# Bounding the number of bound states in three dimensions: solution key

**Conventions.** A particle of mass $m$ moves in the real potential $V(\mathbf r)$ in three dimensions. Define $U$ by $V=\frac{1}{2}\frac{\hbar^2}{m}\,U$. The Hamiltonian is then $\frac{1}{2}\frac{\hbar^2}{m}$ times $-\Delta+U$. Put $U_-=\min(U,0)$ and $W=|U_-|$. The positive part of $U$ is locally integrable and $\int W^{3/2}d^3r$ is finite. $N$ is the number of negative eigenvalues, counted with multiplicity and without spin. In Problems 1 to 3, $W$ is continuous and vanishes outside a bounded region; Problem 4 removes this restriction.

## Problem 1. From bound states to an integral operator

Let $K$ be the operator with kernel
$$K(x,y)=\frac{W(x)^{1/2}\,W(y)^{1/2}}{4\pi|x-y|},\qquad K=W^{1/2}(-\Delta)^{-1}W^{1/2}.$$
Show that $N$ is at most the number of eigenvalues of $K$ above 1.

**Solution.** Since $U\ge -W$, the min-max principle shows that $-\Delta+U$ has no more negative eigenvalues than $-\Delta-W$. If the latter has at least $N$ of them, there is an $N$-dimensional space of functions $\psi$ on which, for $\psi\neq0$,
$$\int|\nabla\psi|^2d^3r<\int W|\psi|^2d^3r .$$
Set $\varphi=(-\Delta)^{1/2}\psi$ and $A=W^{1/2}(-\Delta)^{-1/2}$. The inequality becomes $\langle\varphi,\varphi\rangle<\langle\varphi,A^\dagger A\varphi\rangle$ on an $N$-dimensional space. By min-max, $A^\dagger A$ has at least $N$ eigenvalues above 1. The operators $A^\dagger A$ and $AA^\dagger=K$ share their nonzero eigenvalues. They are compact, because
$$\operatorname{tr}K^2=\iint\frac{W(x)W(y)}{16\pi^2|x-y|^2}\,d^3x\,d^3y<\infty .$$

## Problem 2. Replacing the count by a trace

For $b>0$ let $f_b(u)=\max(u-b,0)$, and assign to a function $f$ the transform
$$F(\lambda)=\int_0^\infty\frac{du}{u}\,f(u)\,e^{-u/\lambda}.$$
Show that $N\le\operatorname{tr}F_b(K)/F_b(1)$, and evaluate $F_b(1)$.

**Solution.** Because $f_b\ge0$ and $e^{-u/\lambda}$ grows with $\lambda$, $F_b$ is nonnegative and increasing. Each eigenvalue $\lambda_j>1$ of $K$ therefore satisfies $F_b(\lambda_j)/F_b(1)\ge1$. Summing over these eigenvalues and adding the nonnegative terms of the others gives the claim. With $E_1(b)=\int_b^\infty e^{-u}du/u$,
$$F_b(1)=\int_b^\infty\Big(1-\frac bu\Big)e^{-u}du=e^{-b}-b\,E_1(b).$$

## Problem 3. The trace as an average over closed paths

The heat kernel of $-\Delta$ is $p_t(x,y)=(4\pi t)^{-3/2}e^{-|x-y|^2/4t}$. Let $\mu^t_{x,y}$ be the Brownian measure on paths $\omega$ from $x$ to $y$ in time $t$, with total mass $p_t(x,y)$. Write $A_t=\int_0^tW(\omega(s))\,ds$. Show that
$$\operatorname{tr}F_b(K)=\int_0^\infty\frac{dt}{t}\int d^3x\int d\mu^t_{x,x}(\omega)\,f_b(A_t).\tag{1}$$

**Solution.** *Step 1: simple functions.* For $k=0,1,2,\dots$ take
$$f_k(u)=u\left(e^{-ku}-e^{-(k+1)u}\right)\ge0 .$$
In this problem an integer index $k$ denotes this family and the letter $b$ the function of Problem 2. The transform is
$$F_k(\lambda)=\frac{\lambda}{1+k\lambda}-\frac{\lambda}{1+(k+1)\lambda}.$$
The resolvent identity $R_0-R_k=k\,R_0WR_k$ with $R_k=(-\Delta+kW)^{-1}$, multiplied by $W^{1/2}$ on both sides, gives
$$K(1+kK)^{-1}=W^{1/2}R_kW^{1/2}.$$
Hence $F_k(K)=W^{1/2}(R_k-R_{k+1})W^{1/2}$. This is a nonnegative operator with a continuous kernel, since $R_k-R_{k+1}=R_kWR_{k+1}$. By Mercer's theorem its trace is the integral of the kernel over the diagonal.

Write each resolvent as $R_k=\int_0^\infty e^{-t(-\Delta+kW)}dt$. The Feynman-Kac formula gives the kernel of the exponential as $\int d\mu^t_{x,y}\,e^{-kA_t}$. Therefore
$$\operatorname{tr}F_k(K)=\int_0^\infty dt\int d^3x\,W(x)\int d\mu^t_{x,x}\left(e^{-kA_t}-e^{-(k+1)A_t}\right).$$
After integration over $x$, the measure on closed paths does not change when the starting point is moved along the path, and neither does $A_t$. So $W(x)=W(\omega(0))$ may be replaced by its average $A_t/t$ along the path. This is (1) for $f_k$.

*Step 2: passage to $f_b$.* Write $f_b(u)=f_0(u)\,h(u)$ with $f_0(u)=u(1-e^{-u})$. The function $h$ vanishes for $u\le b$, is continuous, and tends to 1 as $u\to\infty$. It is thus a continuous function of $y=e^{-u}$ on $[0,1]$. By Weierstrass's theorem there is, for each $\delta>0$, a polynomial $P$ with $|h-P(e^{-u})|<\delta$. The product $f_0(u)P(e^{-u})$ is a finite combination of the $f_k$, so (1) holds for it. Replacing it by $f_b$ changes either side of (1) by at most $\delta\operatorname{tr}F_0(K)$. This trace is finite, since $F_0(\lambda)=\lambda^2/(1+\lambda)\le\lambda^2$ and $\operatorname{tr}K^2<\infty$. Letting $\delta\to0$ proves (1).

## Problem 4. Jensen's inequality

Deduce that
$$N\le L(b)\int W^{3/2}d^3r,\qquad L(b)=\frac{1}{(4\pi)^{3/2}}\,\frac{4}{3\sqrt b\,\left[e^{-b}-b\,E_1(b)\right]},$$
and extend the result to every $W$ with finite $\int W^{3/2}d^3r$.

**Solution.** The function $f_b$ is convex, and $A_t$ is the average of $tW(\omega(s))$ over $0<s<t$. Jensen's inequality gives
$$f_b(A_t)\le\frac1t\int_0^tf_b\big(tW(\omega(s))\big)ds .$$
For any $g\ge0$ the composition rule of heat kernels yields
$$\int d^3x\int d\mu^t_{x,x}\,g(\omega(s))=\iint p_s(x,y)\,g(y)\,p_{t-s}(y,x)\,d^3x\,d^3y=\frac{1}{(4\pi t)^{3/2}}\int g(y)\,d^3y .$$
The result does not depend on $s$, so (1) becomes
$$\operatorname{tr}F_b(K)\le\int d^3y\int_0^\infty\frac{dt}{t}\,\frac{f_b(tW(y))}{(4\pi t)^{3/2}} .$$
With $u=tW(y)$ the inner integral equals
$$\frac{W(y)^{3/2}}{(4\pi)^{3/2}}\int_b^\infty(u-b)\,u^{-5/2}du=\frac{W(y)^{3/2}}{(4\pi)^{3/2}}\,\frac{4}{3\sqrt b}.$$
Division by $F_b(1)$ gives the stated $L(b)$.

*Extension.* Choose continuous $W_j\ge0$ of bounded support with $\int|W_j-W|^{3/2}d^3r\to0$. By the Hölder and Sobolev inequalities,
$$\int|W_j-W||\psi|^2d^3r\le\Big(\int|W_j-W|^{3/2}d^3r\Big)^{2/3}\Big(\int|\psi|^6d^3r\Big)^{1/3}\to0,$$
uniformly over the normalised functions of a finite-dimensional space with finite kinetic energy. If the energy form of $-\Delta-W$ is negative on such a space, so is that of $-\Delta-W_j$ for large $j$. The bound for $W_j$ passes to the limit.

## Problem 5. The best constant of this family

Minimise $L(b)$ and state the Cwikel-Lieb-Rozenblum bound.

**Solution.** Let $D(b)=e^{-b}-bE_1(b)$. Since $E_1'(b)=-e^{-b}/b$, one finds $D'(b)=-E_1(b)$, and
$$\frac{d\ln L}{db}=-\frac1{2b}+\frac{E_1(b)}{D(b)}=\frac{3b\,E_1(b)-e^{-b}}{2b\,D(b)} .$$
The sign is that of $b\,e^bE_1(b)-\tfrac13$. The identity
$$b\,e^bE_1(b)=\int_0^\infty\frac{b}{b+s}\,e^{-s}ds$$
shows an increase from 0 to 1 as $b$ runs from 0 to infinity. There is thus one stationary point, and it is the minimum. It lies at $b_*=$ 0.247, where $L(b_*)=$ 0.1156. Hence

$$\boxed{N\le L\int|U_-|^{3/2}\,d^3r,\qquad L=L(b_*)}$$

## Problem 6. How small could the constant be?

Show that a constant $L$ valid for all potentials obeys $L\ge1/(6\pi^2)$ and $L\ge4/(3\sqrt3\,\pi^2)$.

**Solution.** *Many states.* For continuous $W$ of bounded support, Weyl's law counts one state per volume $(2\pi)^3$ of the phase space where $p^2<\gamma W$:
$$\lim_{\gamma\to\infty}\gamma^{-3/2}N(-\gamma W)=\frac{1}{(2\pi)^3}\,\frac{4\pi}{3}\int W^{3/2}d^3r=\frac1{6\pi^2}\int W^{3/2}d^3r .$$
A smaller $L$ would fail at large $\gamma$. The Weyl value is 0.0169.

*One state.* The function $\psi_0=(1+r^2)^{-1/2}$, with $r$ in any fixed unit of length, satisfies
$$-\Delta\psi_0=W_0\psi_0,\qquad W_0=\frac{3}{(1+r^2)^2}.$$
Hence $\int|\nabla\psi_0|^2d^3r=\int W_0\psi_0^2d^3r$. Now multiply $\psi_0$ by a smooth function that is 1 for $r<R$ and 0 for $r>2R$, with slope of order $1/R$. This makes it normalisable and changes the two integrals by amounts that vanish as $R\to\infty$. For $W=(1+\delta)W_0$ with $\delta>0$ the energy form is then negative at large $R$, so $N\ge1$. Therefore
$$1\le L\,(1+\delta)^{3/2}\int W_0^{3/2}d^3r,\qquad \int W_0^{3/2}d^3r=\frac{3\sqrt3\,\pi^2}{4}.$$
The limit $\delta\to0$ gives the second inequality, with the value 0.0780. The smallest valid constant thus lies between 0.0780 and 0.1156.

The minimisation of $L(b)$ in Problem 5 is shown in the plot, together with the two lower limits on a constant valid for all potentials. The curve has its single minimum at $b_*=$ 0.247, and even there it stays above the one-state limit, the higher of the two. The gap between this minimum and the one-state limit is the range left open for the smallest valid constant.

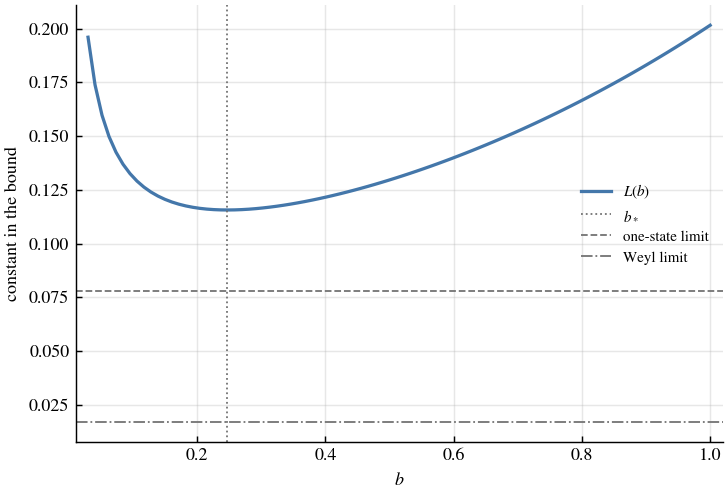

## Problem 7. A screened donor in a doped semiconductor

A donor ion of charge $Zq$ sits in an n-type model semiconductor at $T=$ 300 K with electron density $n=$ 2 × 10¹⁶ cm$^{-3}$. The band is isotropic and parabolic, with an assumed effective mass $m=$ 0.05 $m_e$ and an assumed relative permittivity $\varepsilon=$ 16. The other donors form a uniform fixed background. The mobile electrons obey Boltzmann statistics, and their response is linearised in the potential.

(a) Bound the number of bound orbitals. (b) Find a range of screening lengths without bound states and one with at least one. (c) Evaluate for $Z=1$ and $Z=2$.

**Solution.** (a) The linearised Poisson-Boltzmann equation gives the electron's potential energy
$$V=-\frac{Zq^2}{4\pi\varepsilon\varepsilon_0r}\,e^{-r/\lambda},\qquad\lambda=\sqrt{\frac{\varepsilon\varepsilon_0k_BT}{q^2n}} .$$
With the effective Bohr radius $a=4\pi\varepsilon\varepsilon_0\hbar^2/(mq^2)$ this means $U=-(2Z/a)\,e^{-r/\lambda}/r$, so
$$\int|U|^{3/2}d^3r=4\pi\Big(\frac{2Z}{a}\Big)^{3/2}\int_0^\infty r^{1/2}e^{-3r/2\lambda}dr=\frac{16\,\pi^{3/2}}{3\sqrt3}\Big(\frac{Z\lambda}{a}\Big)^{3/2}.$$
The bound of Problem 5 becomes
$$N\le c\,\Big(\frac{Z\lambda}{a}\Big)^{3/2},\qquad c=\frac{16\,\pi^{3/2}}{3\sqrt3}\,L ,$$
with $c=$ 1.98.

(b) *No bound state.* The Sobolev inequality with its sharp constant reads
$$\int|\nabla\psi|^2d^3r\ge S\Big(\int|\psi|^6d^3r\Big)^{1/3},\qquad S=3\Big(\frac\pi2\Big)^{4/3}.$$
Together with Hölder's inequality it makes the energy form nonnegative whenever $\int|U|^{3/2}d^3r\le S^{3/2}=3\sqrt3\,\pi^2/4$. Inserting the integral from (a),
$$N=0\quad\text{if}\quad\frac{Z\lambda}{a}\le\frac{9}{16}\,\pi^{1/3},$$
which is 0.824.

*At least one.* The normalised trial function $\psi=\sqrt{\kappa^3/\pi}\,e^{-\kappa r}$ gives
$$\langle-\Delta+U\rangle=\kappa^2-\frac{8Z\kappa^3}{a\,(2\kappa+1/\lambda)^2} .$$
For $\kappa=1/(2\lambda)$ this equals $(1-Z\lambda/a)/(4\lambda^2)$. It is negative for $Z\lambda/a>1$, so $N\ge1$ there.

(c) The lengths are $a=$ 16.9 nm and $\lambda=$ 33.8 nm. The density is below a tenth of the effective density of states $2\,(mk_BT/2\pi\hbar^2)^{3/2}=$ 2.81 × 10¹⁷ cm$^{-3}$, in keeping with the premise of Boltzmann statistics. Since $N$ is an integer, the bound may be rounded down.

| $Z$ | $Z\lambda/a$ | $c\,(Z\lambda/a)^{3/2}$ | Allowed $N$ |
|---|---|---|---|
| 1 | 2.00 | 5.59 | 1 to 5 |
| 2 | 3.99 | 15.8 | 1 to 15 |

In this model the singly charged donor therefore binds at least one and at most 5 orbitals. Its last bound orbital has gone once the screening length is reduced to 14.0 nm or less at fixed $a$.